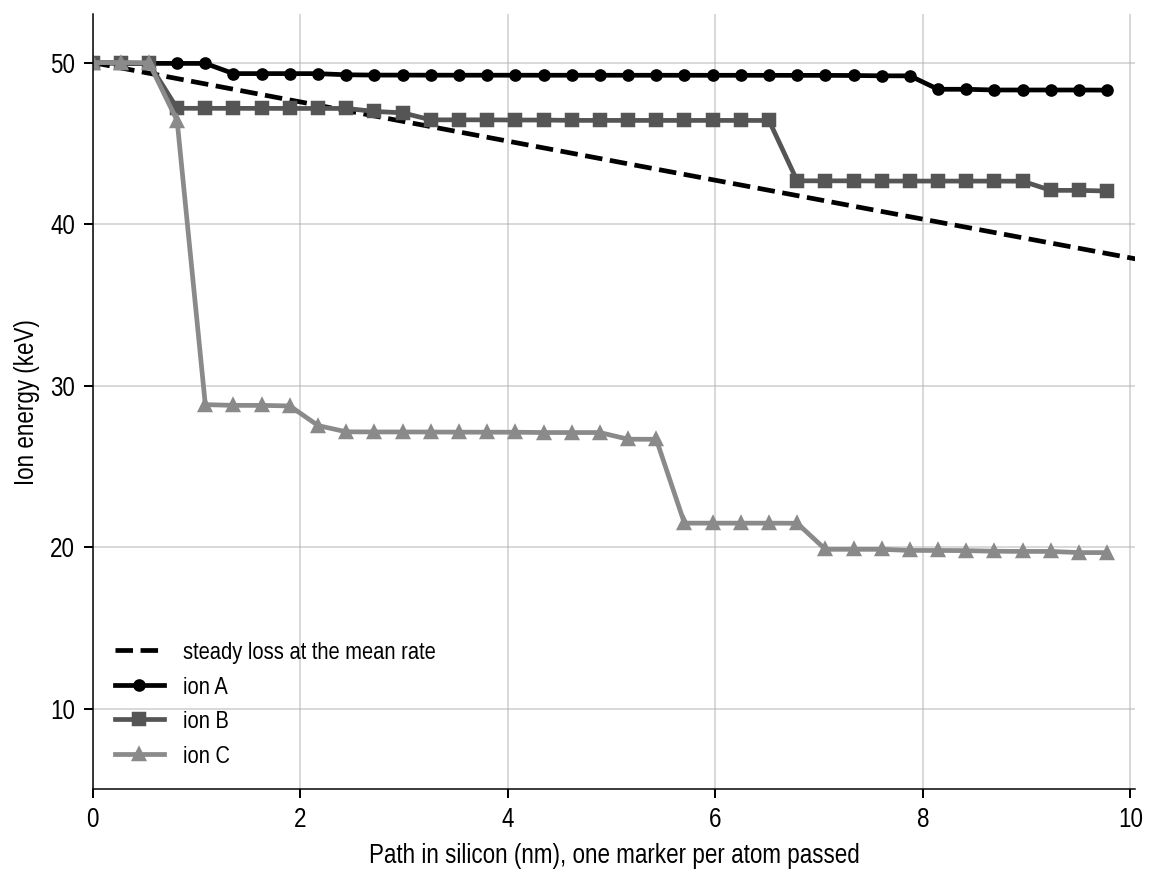

# An arsenic ion and an alpha particle

Follow ion C, a 50 keV arsenic ion entering silicon. In this collision model, each marker is one more atom passed, at a random sideways distance. Most passes cost almost nothing, because the atom's electrons screen its nuclear charge. Then comes a close one: find the longest drop on C's track. That single collision costs more energy than the dashed line, the mean for many ions, loses across the whole plot.

An alpha particle in air also slows by collisions, but mainly with electrons, and its loss is much smoother.

## What carries over

For both, a head-on elastic hit on a free particle at rest transfers the fraction

$$\gamma=\frac{4M_1M_2}{(M_1+M_2)^2}$$

of the energy, where $M_1$ and $M_2$ are the masses of projectile and target.

## What changes

For an alpha particle hitting an electron, $\gamma$ is about 0.05 %. For arsenic hitting silicon it is 79 %.

Divide C's longest drop by the energy just before it: you get nearly 0.4, only about half the possible maximum. An alpha particle would need hundreds of electron hits to lose that fraction, even if every one were head-on. Many small losses average out along one track; a few large ones don't, so A, B and C end far apart.